# The Kramers–Henneberger potential and the high-frequency limit

## Problem

An electron bound by a potential $V(\mathbf r)$ is driven by the field $\mathbf F(t)=F_0\,\mathbf e\cos\omega t$, where $\mathbf e$ is the unit vector along $z$. Let $\boldsymbol\alpha(t)$ be the quiver motion of a free electron, with amplitude $\alpha_0$. Show by two independent methods that:

**(a)** in the oscillating frame the potential is $V(\mathbf r+\boldsymbol\alpha(t))$;

**(b)** for $\omega\to\infty$ at fixed $\alpha_0$ the quasienergies tend to the eigenvalues of $H_0=\tfrac12p^2+V_0$, where

$$V_0(\mathbf r)=\frac1\pi\int_{-1}^{1}\frac{V(\mathbf r+\alpha_0u\,\mathbf e)}{\sqrt{1-u^2}}\,du;\tag{1}$$

**(c)** for $V=-Z/r$ the 1s level rises by $Z^4\alpha_0^2/3$ at small $\alpha_0$;

**(d)** at large $\alpha_0$ the state becomes two-centred and its binding falls;

**(e)** the ionisation rate also falls at large $\alpha_0$.

Deduce that H⁻ acquires light-induced bound states, and state what each route assumes.

## Conventions

Atomic units are used, the electron has charge $-1$, and the nucleus is fixed at the origin. In the nonrelativistic dipole approximation,

$$i\,\partial_t\psi=\left[\tfrac12p^2+V(\mathbf r)+\mathbf r\cdot\mathbf F(t)\right]\psi.\tag{2}$$

The drift-free solution of $\ddot{\boldsymbol\alpha}=-\mathbf F$ is

$$\boldsymbol\alpha(t)=\alpha_0\,\mathbf e\cos\tau,\qquad \alpha_0=F_0/\omega^2,\qquad \tau=\omega t.$$

The phase $S(t)=\tfrac12\int_0^t\dot{\boldsymbol\alpha}^2dt'$ equals $U_pt$ plus a periodic function, with $U_p=\alpha_0^2\omega^2/4$. A Floquet solution is written as $e^{-i(E+U_p)t}$ times a periodic function. The quasienergy $E$, defined modulo $\omega$, is thus measured from the continuum threshold in the field.

A bar denotes the average over one period. Fourier transforms are $\tilde f(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}f\,d^3r$, so the Coulomb potential has $\tilde V=-4\pi Z/q^2$. A normalised bound state of $H_0$ is denoted by $\varphi$ and its energy by $\varepsilon$.

## Route A: change of frame and Floquet channels

### A1. The oscillating frame

Put

$$\psi(\mathbf r,t)=e^{i\dot{\boldsymbol\alpha}\cdot\mathbf r-iS}\,\Phi(\mathbf r-\boldsymbol\alpha,t).$$

With the common phase removed, the two sides of (2) are

$$i\,\partial_t\Phi-i\dot{\boldsymbol\alpha}\cdot\nabla\Phi+(\dot S-\ddot{\boldsymbol\alpha}\cdot\mathbf r)\Phi$$

and

$$-\tfrac12\nabla^2\Phi-i\dot{\boldsymbol\alpha}\cdot\nabla\Phi+\left(\tfrac12\dot{\boldsymbol\alpha}^2+V+\mathbf r\cdot\mathbf F\right)\Phi.$$

The gradient terms cancel, $\dot S$ cancels $\tfrac12\dot{\boldsymbol\alpha}^2$, and $-\ddot{\boldsymbol\alpha}\cdot\mathbf r$ cancels $\mathbf r\cdot\mathbf F$. Renaming $\mathbf r-\boldsymbol\alpha$ as $\mathbf r$ gives

$$i\,\partial_t\Phi=\left[\tfrac12p^2+V(\mathbf r+\boldsymbol\alpha(t))\right]\Phi.\tag{3}$$

This proves (a) for every $\omega$ and $\alpha_0$. In this frame the nucleus moves along $-\boldsymbol\alpha(t)$.

### A2. Elimination of the side channels

Expand

$$V(\mathbf r+\boldsymbol\alpha)=\sum_nV_n(\mathbf r)e^{-in\tau},\qquad \Phi=e^{-iEt}\sum_n\Phi_n(\mathbf r)e^{-in\tau}.$$

The coefficients $V_n=\overline{V(\mathbf r+\boldsymbol\alpha)e^{in\tau}}$ are real and obey $V_{-n}=V_n$. In $V_0=\pi^{-1}\int_0^\pi V(\mathbf r+\alpha_0\mathbf e\cos\tau)\,d\tau$, the substitution $u=\cos\tau$ gives (1). Equation (3) becomes

$$(E+n\omega-H_0)\Phi_n=\sum_{m\ne n}V_{n-m}\Phi_m.$$

Start from $\Phi_0=\varphi$. To first order in the couplings, with outgoing waves, $\Phi_n=(\varepsilon+n\omega-H_0+i0)^{-1}V_n\varphi$. The equation for $n=0$ then gives

$$E-\varepsilon=\sum_{n\ne0}\langle\varphi|V_n\,(\varepsilon+n\omega-H_0+i0)^{-1}\,V_n|\varphi\rangle.\tag{4}$$

By Parseval's theorem, $\sum_n\|V_n\varphi\|^2=\overline{\langle\varphi|V(\mathbf r+\boldsymbol\alpha)^2|\varphi\rangle}$. This is independent of $\omega$, and for the Coulomb potential Hardy's inequality bounds it by $4Z^2\langle p^2\rangle$.

In the eigenbasis of $H_0$, (4) therefore divides a fixed, finite weight by denominators $\varepsilon+n\omega-\varepsilon'$, which grow with $\omega$ at each energy $\varepsilon'$. The resonances $\varepsilon'=\varepsilon+n\omega$ move into the tail of that weight, which is taken to be smooth and decaying. Hence $E\to\varepsilon$, which is (b).

### A3. Small amplitude

For $V=-Z/r$, $H_0$ is an average of displaced Coulomb Hamiltonians, each bounded below by $-Z^2/2$. The ground level therefore cannot be lowered.

The 1s density is $\rho=(Z^3/\pi)e^{-2Zr}$. By the shell theorem, its energy in the field of a nucleus displaced by a distance $a$ is

$$W(a)=-\frac Za\int_0^a4\pi r^2\rho\,dr-Z\int_a^\infty4\pi r\rho\,dr=-\frac Za\left[1-(1+Za)e^{-2Za}\right].$$

Its expansion is $W=-Z^2+\tfrac23Z^4a^2+O(Z^5a^3)$. With $a=\alpha_0|\cos\tau|$ and $\overline{a^2}=\alpha_0^2/2$, the first-order shift is $\overline W+Z^2=Z^4\alpha_0^2/3+O(Z^5\alpha_0^3)$.

The perturbation $V_0-V$ has size $Z/\alpha_0$ for $r\lesssim\alpha_0$ and falls as $Z\alpha_0^2/r^3$ outside. The inner region holds a probability of order $(Z\alpha_0)^3$ and has excitation energies of order $\alpha_0^{-2}$. The second-order shift is thus of order $(Z\alpha_0)^3(Z/\alpha_0)^2\alpha_0^2=Z^5\alpha_0^3$, and

$$\boxed{\varepsilon_{1s}=-\frac{Z^2}{2}+\frac{Z^4\alpha_0^2}{3}+O(Z^5\alpha_0^3)}\qquad(Z\alpha_0\ll1).\tag{5}$$

### A4. Large amplitude

Equation (1) is the potential of a line charge on $|z|<\alpha_0$ with density $Z/(\pi\sqrt{\alpha_0^2-z^2})$. At a distance $s\ll\alpha_0$ from either end, the density is $Z/(\pi\sqrt{2\alpha_0s})$.

Near the upper end put $\mathbf r=\alpha_0\mathbf e+\ell\mathbf x$ and $s=\ell\sigma$. The kinetic energy scales as $\ell^{-2}$ and the potential as $Z/\sqrt{\alpha_0\ell}$. These scales are equal for

$$\ell=(\alpha_0/Z^2)^{1/3}.$$

Since $\ell/\alpha_0=(Z\alpha_0)^{-2/3}\to0$, the range of $\sigma$ becomes infinite, and

$$\ell^2H_0\to h=-\tfrac12\nabla_x^2+w(\mathbf x),\qquad w=-\frac1{\pi\sqrt2}\int_0^\infty\frac{d\sigma}{\sqrt\sigma\,|\mathbf x+\sigma\mathbf e|}.\tag{6}$$

The operator $h$ contains no parameter. The inequality $|\mathbf x+\sigma\mathbf e|\le x+\sigma$ gives $w\le-1/\sqrt{2x}$. An attractive tail that decays more slowly than $x^{-2}$ binds infinitely many states, so $h$ has eigenvalues $\eta_0\le\eta_1\le\dots<0$.

The interior of the segment has a density of order $Z/\alpha_0$ and a logarithmic potential, so it binds with an energy of order $(Z/\alpha_0)\ln(Z\alpha_0)$. The ratio of this energy to $\ell^{-2}$ is $(Z\alpha_0)^{-1/3}\ln(Z\alpha_0)$, which tends to zero. The lowest states are therefore even and odd combinations of two lobes of size $\ell$ at $\pm\alpha_0\mathbf e$, with

$$\boxed{\varepsilon_j\simeq\eta_j\,Z^{4/3}\alpha_0^{-2/3}}\qquad(Z\alpha_0\gg1).\tag{7}$$

This is (d). To bound $\eta_0$, take the trial function $e^{-\beta^2x^2/2}$. Its kinetic energy is $3\beta^2/4$, and its normalised density produces the potential $\operatorname{erf}(\beta\sigma)/\sigma$ at a distance $\sigma$. One integration by parts gives

$$\langle h\rangle=\tfrac34\beta^2-\kappa\sqrt\beta,\qquad\kappa=\frac{\sqrt2\,\Gamma(1/4)}{\pi^{3/2}}.$$

The minimum lies at $\beta=(\kappa/3)^{2/3}$ ≈ 0.455, so $|\eta_0|\ge\tfrac94\beta^2$ ≈ 0.466.

### A5. Ionisation rate

The rate is $\mathcal R=-2\operatorname{Im}E$. For $\omega\gg Z^2/2$, take the continuum states in (4) as plane waves with $k_n\simeq\sqrt{2n\omega}$. Then

$$\mathcal R=\sum_{n\ge1}\frac{k_n}{4\pi^2}\int d\Omega\,|M_n|^2,\qquad M_n=\int e^{-i\mathbf k_n\cdot\mathbf r}\,V_n\varphi\,d^3r.\tag{8}$$

If $\varphi$ varies slowly over $1/k_n$, the Coulomb singularity at $-\boldsymbol\alpha$ governs the integral:

$$M_n\simeq-\frac{4\pi Z}{k_n^2}\,b_n,\qquad b_n=\overline{e^{in\tau+i\mathbf k_n\cdot\boldsymbol\alpha}\,\varphi(-\boldsymbol\alpha)}.\tag{9}$$

Each $|b_n|$ is at most $B=\overline{|\varphi(-\boldsymbol\alpha)|}$, so

$$\mathcal R=4Z^2\sum_{n\ge1}\frac1{k_n^3}\int d\Omega\,|b_n|^2\le\frac{16\pi\,\zeta(3/2)\,Z^2B^2}{(2\omega)^{3/2}}.\tag{10}$$

For $k_1\alpha_0\ll1$, the leading term has $b_1=\tfrac i2k_1\alpha_0\cos\theta\,\varphi(0)$, where $\theta$ is measured from $\mathbf e$. With $|\varphi(0)|^2=Z^3/\pi$ this gives

$$\mathcal R\simeq\frac{4Z^5\alpha_0^2}{3\sqrt{2\omega}}.\tag{11}$$

For $Z\alpha_0\gg1$, the lobes have amplitude of order $\ell^{-3/2}$, and the nucleus spends a fraction of order $\sqrt{\ell/\alpha_0}$ of each period inside them. Hence $B^2\propto1/(\ell^2\alpha_0)$ and

$$\boxed{\mathcal R\le\text{const}\times Z^{10/3}\,\omega^{-3/2}\,\alpha_0^{-5/3}}.\tag{12}$$

At fixed $\omega$ the rate first grows as $\alpha_0^2$ and later lies under a bound that tends to zero. It therefore passes through a maximum and falls as the field increases. This is the stabilisation of (e).

## Route B: Volkov waves and time averaging

### B1. Amplitude equation

Stay in the laboratory frame. For $V=0$, equation (2) is solved by the Volkov waves

$$\chi_{\mathbf p}=(2\pi)^{-3/2}\exp\left[i(\mathbf p+\dot{\boldsymbol\alpha})\cdot\mathbf r-\tfrac i2p^2t-i\mathbf p\cdot\boldsymbol\alpha-iS\right],$$

because both sides equal $[\tfrac12(\mathbf p+\dot{\boldsymbol\alpha})^2+\mathbf r\cdot\mathbf F]\chi_{\mathbf p}$. At each instant these waves form a complete orthonormal set. Insert $\psi=\int C(\mathbf p,t)\chi_{\mathbf p}\,d^3p$ into (2) and project. With $\mathbf q=\mathbf p-\mathbf p'$ and $\Delta=(p^2-p'^2)/2$,

$$i\dot C(\mathbf p)=\int\frac{d^3p'}{(2\pi)^3}\,\tilde V(\mathbf q)\,e^{i\mathbf q\cdot\boldsymbol\alpha(t)}\,e^{i\Delta t}\,C(\mathbf p').\tag{13}$$

By the shift theorem, $\tilde Ve^{i\mathbf q\cdot\boldsymbol\alpha}$ is the transform of $V(\mathbf r+\boldsymbol\alpha)$. Thus (13) is the interaction-picture equation for that moving potential, which is (a).

### B2. The secular term

The Jacobi–Anger expansion reads

$$e^{i\mathbf q\cdot\boldsymbol\alpha}=\sum_ni^nJ_n(q_z\alpha_0)\,e^{-in\omega t}.$$

Integrate (13) over a fixed time. Term $n$ contains the factor $e^{i(\Delta-n\omega)t}$, whose time integral has modulus at most $2/|n\omega-\Delta|$. Suppose that $\dot C$ stays bounded and that the occupied momenta stay in a range independent of $\omega$. Integration by parts then shows that the terms with $n\ne0$ vanish as $\omega\to\infty$, while the term $n=0$ does not depend on $\omega$.

In the surviving equation put $C=(2\pi)^{-3/2}e^{i(p^2/2-\varepsilon)t}\tilde\varphi(\mathbf p)$:

$$\tfrac12p^2\tilde\varphi(\mathbf p)+\int\frac{d^3p'}{(2\pi)^3}\,\tilde V(\mathbf q)J_0(q_z\alpha_0)\,\tilde\varphi(\mathbf p')=\varepsilon\,\tilde\varphi(\mathbf p).\tag{14}$$

The corresponding $\psi$ is $e^{-i(\varepsilon+U_p)t}$ times a periodic function, so $E=\varepsilon$. Poisson's integral,

$$J_0(q_z\alpha_0)=\frac1\pi\int_{-1}^1\frac{e^{iq_z\alpha_0u}}{\sqrt{1-u^2}}\,du,$$

and the shift theorem show that $\tilde VJ_0$ is the transform of (1). This proves (b).

### B3. Small amplitude

The 1s form factor is $\tilde\rho=(1+q^2/4Z^2)^{-2}$, and the first-order shift in (14) is

$$\delta\varepsilon=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi Z}{q^2}\left[1-J_0(q_z\alpha_0)\right]\tilde\rho(q).$$

Since $0\le1-J_0(y)\le y^2/4$ and $\tilde\rho$ is integrable, dominated convergence allows the bracket to be replaced by $q_z^2\alpha_0^2/4$ as $\alpha_0\to0$. The angular average of $q_z^2$ is $q^2/3$, so

$$\delta\varepsilon\simeq\frac{\pi Z\alpha_0^2}{3}\cdot\frac1{2\pi^2}\int_0^\infty\frac{q^2\,dq}{(1+q^2/4Z^2)^2}=\frac{\pi Z\alpha_0^2}{3}\cdot\frac{Z^3}{\pi}=\frac{Z^4\alpha_0^2}{3}.$$

The second order comes from $q\sim1/\alpha_0$, where the perturbing kernel is of order $Z\alpha_0^2$ and the energy denominator of order $\alpha_0^{-2}$. Its size is $\rho(0)\,\alpha_0^{-3}(Z\alpha_0^2)^2\alpha_0^2\sim Z^5\alpha_0^3$. This establishes (5).

### B4. Large amplitude

For $|q_z|\alpha_0\gg1$, the asymptotic form $J_0(y)\simeq\sqrt{2/\pi y}\,\cos(y-\pi/4)$ splits the kernel into two parts:

$$\tilde VJ_0\simeq-\frac{4\pi Z}{q^2\sqrt{2\pi\alpha_0|q_z|}}\sum_\pm e^{\mp iq_z\alpha_0}\,e^{\pm i(\pi/4)\operatorname{sgn}q_z}.$$

The factors $e^{\mp iq_z\alpha_0}$ are translations to $z=\pm\alpha_0$, so there are two wells, each the mirror image of the other. Apart from its translation, each kernel is homogeneous of degree $-5/2$ in $\mathbf q$ and proportional to $Z/\sqrt{\alpha_0}$.

Measure momenta in units of $1/\ell$. The two terms on the left of (14) then scale as $\ell^{-2}$ and $Z/\sqrt{\alpha_0\ell}$, which fixes $\ell=(\alpha_0/Z^2)^{1/3}$ and makes the energies proportional to $Z^{4/3}\alpha_0^{-2/3}$. The condition $|q_z|\alpha_0\gg1$ becomes $Z\alpha_0\gg1$. The Fresnel integral

$$\int_0^\infty\frac{e^{iq_zs}\,ds}{\pi\sqrt{2\alpha_0s}}=\frac{e^{i(\pi/4)\operatorname{sgn}q_z}}{\sqrt{2\pi\alpha_0|q_z|}}$$

identifies the upper well with $w/\ell^2$. The coefficients are therefore the same $\eta_j$ as in (7).

### B5. Ionisation rate

At finite $\omega$, the terms with $n\ge1$ are resonant for final momenta $k^2/2=\varepsilon+n\omega$. Inserting the bound solution on the right of (13) gives, for these terms,

$$i\dot C(\mathbf k)=(2\pi)^{-3/2}\sum_{n\ge1}M_n\,e^{i(k^2/2-\varepsilon-n\omega)t},$$

$$M_n=i^n\int\frac{d^3p'}{(2\pi)^3}\,\tilde V(\mathbf k-\mathbf p')\,J_n\big((k_z-p_z')\alpha_0\big)\,\tilde\varphi(\mathbf p').$$

At long times $|\int_0^te^{i\nu t'}dt'|^2\to2\pi t\,\delta(\nu)$. The continuum population $\int|C|^2d^3k$ thus grows at the rate given by the sum in (8).

For $k\gg p'$, replace $\tilde V(\mathbf k-\mathbf p')$ by $-4\pi Z/k^2$ and use $i^nJ_n(y)=\overline{e^{in\tau+iy\cos\tau}}$. The integral over $\mathbf p'$ is then the inverse transform that yields $\varphi(-\boldsymbol\alpha)$. This gives (9) and hence (10). The limit $J_1(y)\simeq y/2$ gives (11), and the lobe size found in B4 gives (12).

## Light-induced bound states of H⁻

In route A both electrons are displaced by the same $\boldsymbol\alpha$, so their separation $r_{12}$ is unchanged. In route B their repulsion conserves the total momentum, so its Volkov phase factor is 1. Both routes give the high-frequency Hamiltonian

$$H^{(2)}=H_0(1)+H_0(2)+\frac1{r_{12}},\qquad Z=1.$$

By the Hunziker–van Winter–Zhislin theorem, its continuum begins at the one-electron ground level, $\varepsilon_0\simeq\eta_0\alpha_0^{-2/3}$.

Place one electron in orbital $0$ of $h$ at one end and the other in orbital $j$ at the opposite end, for $j=0,\dots,N-1$. Symmetrise the product for a singlet and antisymmetrise it for a triplet. As $\ell/\alpha_0\to0$, overlaps and exchange terms vanish. The repulsion tends to $1/(2\alpha_0)$, which falls faster than $\alpha_0^{-2/3}$.

The matrix of $\alpha_0^{2/3}H^{(2)}$ in these functions therefore becomes diagonal, with entries $\eta_0+\eta_j$. Each entry lies below the scaled threshold $\eta_0$. By the min–max principle, **for any $N$ there are at least $N$ singlet and $N$ triplet bound states once $\alpha_0$ is large enough.**

By Hill's theorem, the field-free nonrelativistic Coulomb Hamiltonian of H⁻ with a fixed nucleus has a single level below its detachment threshold. The additional states are thus light-induced. Because the repulsion is positive, the lowest two-electron energy is at least $2\varepsilon_0$. Together with the trial state $j=0$, this fixes the ground-state detachment energy as $|\eta_0|\alpha_0^{-2/3}$ to leading order.

As an example take $\alpha_0$ = 100 bohr, for which $\ell$ = 4.64 bohr.

- The Gaussian lobe of A4 is bound by $\tfrac94\beta^2/\ell^2$ = 0.588 eV in the end-point potential.
- In the full potential (1), the same lobe has $\langle V_0\rangle=-\overline{\operatorname{erf}(\beta d/\ell)/d}$ with $d=\alpha_0(1-\cos\tau)$, and is bound by 0.582 eV.
- The repulsion $1/(2\alpha_0)$ = 0.136 eV is smaller than either value.

The argument for H⁻ rests on the repulsion falling faster than the binding, and the plot compares the two as functions of $\alpha_0$ for $Z=1$, using the Gaussian lobe with $\beta$ = 0.455. The binding of this lobe in the full potential (1) approaches the end-point law $\tfrac94\beta^2\alpha_0^{-2/3}$ from below and is already close to it at the example value of 100 bohr. The large-amplitude repulsion $1/(2\alpha_0)$ has the steeper slope, so it becomes an ever smaller fraction of the binding as $\alpha_0$ grows.

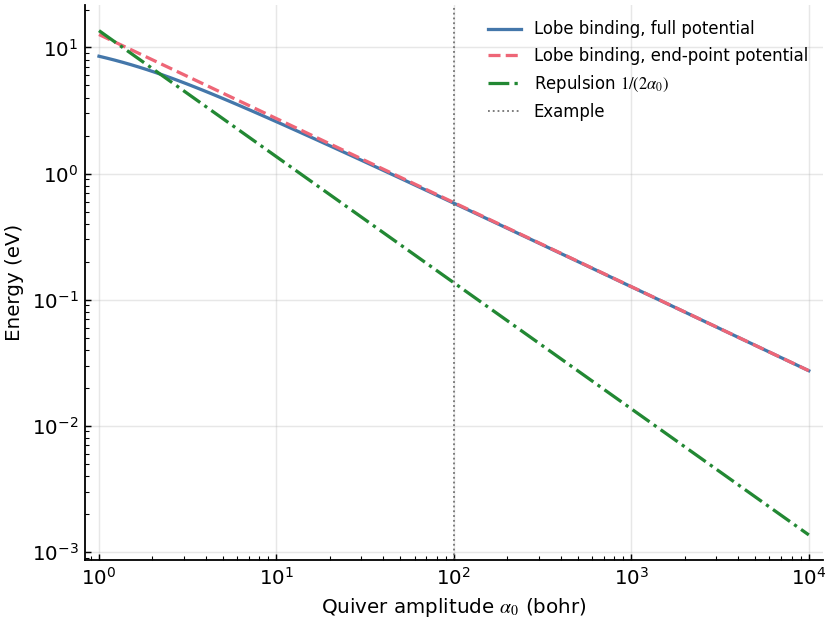

## What each route assumes

**Both routes** use a fixed nucleus, the dipole approximation and nonrelativistic motion, which requires $\alpha_0\omega\ll c$ with $c$ the speed of light. The field is monochromatic, linearly polarised and of constant amplitude. The limit $\omega\to\infty$ is taken at fixed $\alpha_0$ within equation (2). Equation (5) needs $Z\alpha_0\ll1$, equation (11) needs $k_1\alpha_0\ll1$, and equations (7) and (12) and the argument for H⁻ need $Z\alpha_0\gg1$.

**Route A** is a stationary argument.

- It assumes a Floquet solution with outgoing waves, dominated by the channel $n=0$, so that the other channels can be eliminated perturbatively.
- The level is isolated within its symmetry class, and the spectral weight of $V_n\varphi$ is finite, smooth and decaying at high energy.
- The rate uses plane-wave final states, $\omega\gg Z^2/2$, and a bound state that varies slowly over $1/k_1$.

**Route B** is an initial-value argument, and the Floquet form comes out as a result.

- It assumes that $V$ has a Fourier transform and that the amplitudes change slowly over one period.
- The occupied momenta satisfy $|p^2-p'^2|/2\ll\omega$.
- The rate uses first-order transitions into Volkov waves, final momenta large compared with those in $\varphi$, and times with $1/\omega\ll t\ll1/\mathcal R$.